Bleaching constants of a nitrone contrast-enhancement layer from transmitted dose

QUESTION

A nitrone layer of thickness d = 450 nm lies on a resist and is exposed at the vacuum wavelength λ = 405 nm. The nitrone absorbs and is converted by light into a transparent product. The light travels along the layer normal, the resist is index-matched to the layer, and reflection from beneath the resist is neglected. Diffusion and thermal recovery of the nitrone are left out of the model.

E is the dose that has entered the layer, counted just below its upper surface. H is the dose that has passed from the layer into the resist. The following readings are made for the exercise and rounded as data are:

Reading 1: E₁ = 40 mJ/cm², H₁ = 2.56 mJ/cm²
Reading 2: E₂ = 120 mJ/cm², H₂ = 36.4 mJ/cm²
Reading 3: E₃ = 80 mJ/cm², H₃ = 12.5 mJ/cm²

Each H has an independent relative standard uncertainty of 1%, rounding included. All values of E and H also share one unknown calibration factor, with a relative standard uncertainty of 2%. The ratios of the entering doses carry no error. The thickness has an independent relative standard uncertainty of 1%.

(a) Derive the relation between E and H. [5 marks]
(b) Infer the bleachable absorption coefficient A and the bleaching constant C from readings 1 and 2, and show that the solution is unique. [7 marks]
(c) Derive how errors in the data carry through to A and C. [7 marks]
(d) Test the result on reading 3. [4 marks]
(e) Find the dose E* at which CE = Ad, and the number of photons per area that complete bleaching absorbs. [4 marks]
(f) Find the local log-contrast gain at E*, its form for large Ad, and its uncertainty. [5 marks]

SOLUTION

(a) Transmitted dose

Let I(z,t) be the intensity at depth z, and M(z,t) the fraction of nitrone not yet converted, with M = 1 before exposure. The absorption coefficient is AM, defined with the natural logarithm. The Dill equations with B = 0 are

∂I/∂z = −A M I,  ∂M/∂t = −C I M.

Let U(z,t) be the dose received at depth z up to time t, so that ∂U/∂t = I. The second equation integrates to M = exp(−CU). Integrating the first over time gives

∂U/∂z = −A ∫ exp(−CU) dU = −(A/C) [1 − exp(−CU)],

where the integral over dose runs from 0 to U. Separation of variables, with U = E at z = 0 and U = H at z = d, gives

ln(e^(CE) − 1) − ln(e^(CH) − 1) = Ad.  (1)

Solved for the transmitted dose, this reads

CH = ln[1 + e^(−Ad) (e^(CE) − 1)].  (2)

The intensity may vary during the exposure, since the derivation uses its time integral.

(b) Inference of A and C

Write a = Ad, x = CE and y = CH. For a trial value of C, each reading i gives its own optical depth through (1):

aᵢ(C) = ln[(e^(CEᵢ) − 1)/(e^(CHᵢ) − 1)].

The two readings belong to one layer, so C must satisfy

F(C) = a₁(C) − a₂(C) = 0.  (3)

Existence. As C → 0, aᵢ tends to ln(Eᵢ/Hᵢ). The transmitted fractions are H₁/E₁ = 0.0640 and H₂/E₂ = 0.303. The second is larger, so F is positive at small C. As C → ∞, aᵢ approaches C(Eᵢ − Hᵢ). The absorbed doses are 37.4 and 83.6 mJ/cm². The second is again larger, so F becomes negative. Because F is continuous, it has a root.

Uniqueness. Define

φ(x) = x/(1 − e^(−x)),  D = φ(x) − φ(y).

Since d ln(e^x − 1)/d ln x = φ(x), the slope of (3) is

dF/dC = (D₁ − D₂)/C.

At a root of F, both readings lie on one curve (2) with common a and C. Along that curve, differentiation of (1) gives

dy/dx = (1 − e^(−y))/(1 − e^(−x)).

From φ′(x)(1 − e^(−x)) = 1 − x/(e^x − 1) it follows that

(1 − e^(−x)) dD/dx = y/(e^y − 1) − x/(e^x − 1).

The function (e^x − 1)/x is the integral of e^(xs) over s from 0 to 1. It increases with x, so its reciprocal decreases. As x > y for a > 0, the right-hand side is positive and D grows with dose. Hence D₂ > D₁, and F falls through zero at every root. A continuous function cannot do this twice without rising through zero in between, so the root is unique.

Numerical solution. Two trial values bracket it:

C = 0.03 cm²/mJ: a₁ = 3.37, a₂ = 2.89
C = 0.05 cm²/mJ: a₁ = 3.85, a₂ = 4.35

The sign of a₁ − a₂ changes between the two lines. Root finding within the bracket gives

C = 0.0400 cm²/mJ,
Ad = 3.60,
A = Ad/d = 8.00 × 10⁴ cm⁻¹.

(c) Propagation of errors

Let ε = δE/E, η = δH/H and γ = δC/C be small relative changes. The differential of (1) for reading i is

φ(xᵢ)(εᵢ + γ) − φ(yᵢ)(ηᵢ + γ) = δa.  (4)

Calibration. A common relative change s has εᵢ = ηᵢ = s. Equation (4) is then solved by γ = −s and δa = 0. The calibration error passes in full to C, with opposite sign, and leaves Ad unchanged. The reason is that (1) contains the doses through the products CE and CH alone.

Independent errors. With εᵢ = 0, equation (4) becomes

Dᵢγ − δa = φ(yᵢ)ηᵢ.

Subtracting the line for reading 1 from that for reading 2 removes δa. Back-substitution then gives δa:

γ = [φ(y₂)η₂ − φ(y₁)η₁]/(D₂ − D₁),  (5)
δa = [D₁φ(y₂)η₂ − D₂φ(y₁)η₁]/(D₂ − D₁).  (6)

With the weights wᵢ = φ(yᵢ)/(D₂ − D₁), these are γ = w₂η₂ − w₁η₁ and δa = D₁w₂η₂ − D₂w₁η₁. The data give

D₁ = 0.953, D₂ = 2.94, w₁ = 0.529, w₂ = 0.955.

A transmitted dose read too high in reading 1 lowers both C and Ad. One read too high in reading 2 raises both.

For independent errors of equal relative standard uncertainty u, the variances add:

u(C)/C = u √(w₁² + w₂²) = 1.1%,
u(a) = u √(D₂²w₁² + D₁²w₂²) = 0.018.

The calibration is independent of these errors, so its variance is added to that of C. The thickness variance is added to that of A = a/d:

total u(C)/C = 2.3%,
total u(A)/A = 1.1%.

Check of the first-order formula. If H₁ is raised by 1% and equation (3) is solved anew, C changes by −0.527%. Equation (5) gives −0.529%.

Correlation. The same two readings determine a and C. From (5) and (6), the correlation coefficient of their independent-error parts is

ρ = (D₂w₁² + D₁w₂²)/√[(w₁² + w₂²)(D₂²w₁² + D₁²w₂²)] = 0.860.

This correlation enters every quantity formed from both parameters.

Choice of doses. For small x, φ(x) = 1 + x/2 plus terms of higher order. If both entering doses are reduced at a fixed ratio E₂/E₁, then Dᵢ approaches CEᵢ(1 − e^(−a))/2, and D₂ − D₁ tends to zero. The numerators of the weights tend to 1, so u(C)/C grows without bound. In (6) the small factors cancel, and

u(a) → u √(E₁² + E₂²)/(E₂ − E₁).

Two weak exposures therefore determine the initial optical depth but not the bleaching constant. Fixing C requires a reading in which bleaching has changed the transmission.

(d) Test on reading 3

Reading 3 was not used in the inference. Equation (2) predicts

H₃ = 12.4 mJ/cm²

for E₃ = 80 mJ/cm², against the reading of 12.5 mJ/cm². The uncertainty of the prediction follows from (4) with ε₃ = 0, which gives φ(y₃)η₃ = D₃γ − δa. Insertion of (5) and (6) yields

η₃ = [(D₂ − D₃)φ(y₁)η₁ + (D₃ − D₁)φ(y₂)η₂]/[(D₂ − D₁)φ(y₃)].  (7)

Because D grows with dose and E₃ lies between E₁ and E₂, both coefficients are positive. Errors of equal sign in the first two readings therefore add in the prediction.

For independent errors, (7) gives the prediction a relative standard uncertainty of 0.92%. Combined with the 1% of reading 3 itself, the difference between reading and prediction has a relative standard uncertainty of 1.4%. The calibration factor cancels in this comparison, since it multiplies all doses alike.

The observed relative difference is 0.81%. It is smaller than its standard uncertainty, so reading 3 is consistent with the model and the inferred parameters.

(e) Characteristic dose and absorbed photons

The condition CE* = Ad gives

E* = a/C = 90.0 mJ/cm².

This dose has a second meaning. Rearranging (2) gives the absorbed dose

E − H = (1/C) {a − ln[1 + (e^a − 1)e^(−CE)]}.

As E → ∞ the logarithm vanishes and E − H tends to a/C = E*. Thus E* equals the dose that the layer absorbs during complete bleaching. An entering dose of E* does not itself complete the bleaching, because part of it is transmitted.

The transmitted dose H is plotted against the entering dose E from (2), with Ad = 3.60 and C = 0.0400 cm²/mJ held fixed, together with the three readings. The curve passes through readings 1 and 2, from which the parameters were inferred, and close to reading 3. At high dose it approaches the limit E − E*, which is drawn as zero below E*.

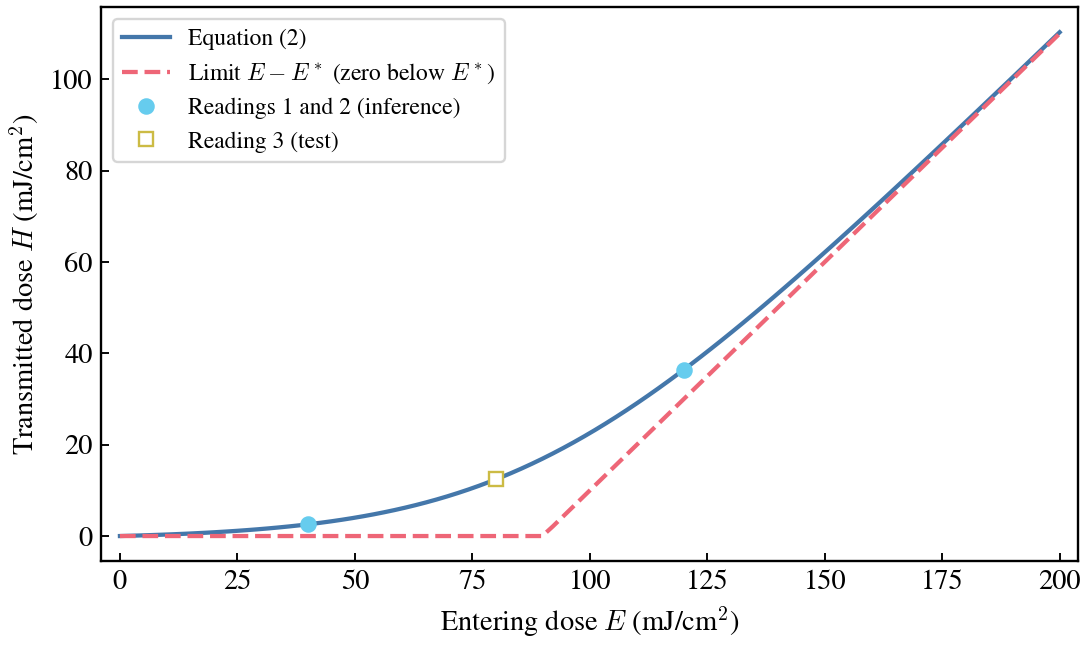

Each photon carries the energy hc/λ. The number absorbed per area during complete bleaching is

N = E*λ/(hc) = 1.84 × 10¹⁷ cm⁻².

For the uncertainty, δE*/E* = δa/a − γ. With (5) and (6), the independent errors give

δE*/E* = w₁(1 − D₂/a)η₁ − w₂(1 − D₁/a)η₂,

and hence a relative standard uncertainty of 0.71%. Adding the variances of a and C as if they were uncorrelated would give 1.2%, which is larger. The positive correlation between a and C reduces the uncertainty of their quotient.

A common relative calibration error s changes E* by the same relative amount s. Including it, the relative standard uncertainty of both E* and N is 2.1%.

(f) Local log-contrast gain

Two neighbouring places whose entering doses differ by a small relative amount δE/E transmit doses that differ by G δE/E, where

G = d ln H/d ln E = (x/y)(dy/dx) = φ(x)/φ(y).  (8)

The derivative φ′(x) is positive because e^x − 1 > x for x > 0. With x > y, it follows that G > 1: the layer increases the relative dose difference at every finite positive dose.

At E* we have x = a. Equation (2) then gives y = ln(2 − e^(−a)), and (8) becomes

G* = a/[(2 − e^(−a)) ln(2 − e^(−a))].  (9)

As a → ∞, the denominator tends to 2 ln 2. Thus G* approaches Ad/(2 ln 2), in the sense that the ratio of the two tends to 1.

For the inferred layer,

G* from (9) = 2.69,
Ad/(2 ln 2) = 2.60.

The limiting form lies below (9) at every finite a. This follows because v ln v increases for v > 1, while v = 2 − e^(−a) is smaller than 2.

The gain at E* depends on a alone. With v = 2 − e^(−a), the logarithmic derivative of (9) is

d ln G*/da = 1/a − e^(−a)(1 + ln v)/(v ln v) = 0.243.

Multiplying its magnitude by G* and u(a) gives the standard uncertainty

u(G*) = 0.012.

The calibration factor does not contribute, because it leaves a unchanged. The thickness error does not contribute either, because the readings determine the product Ad directly.

FINAL ANSWERS

A = 8.00 × 10⁴ cm⁻¹, relative standard uncertainty 1.1%
C = 0.0400 cm²/mJ, relative standard uncertainty 2.3%
E* = 90.0 mJ/cm², relative standard uncertainty 2.1%
G* = 2.69, standard uncertainty 0.012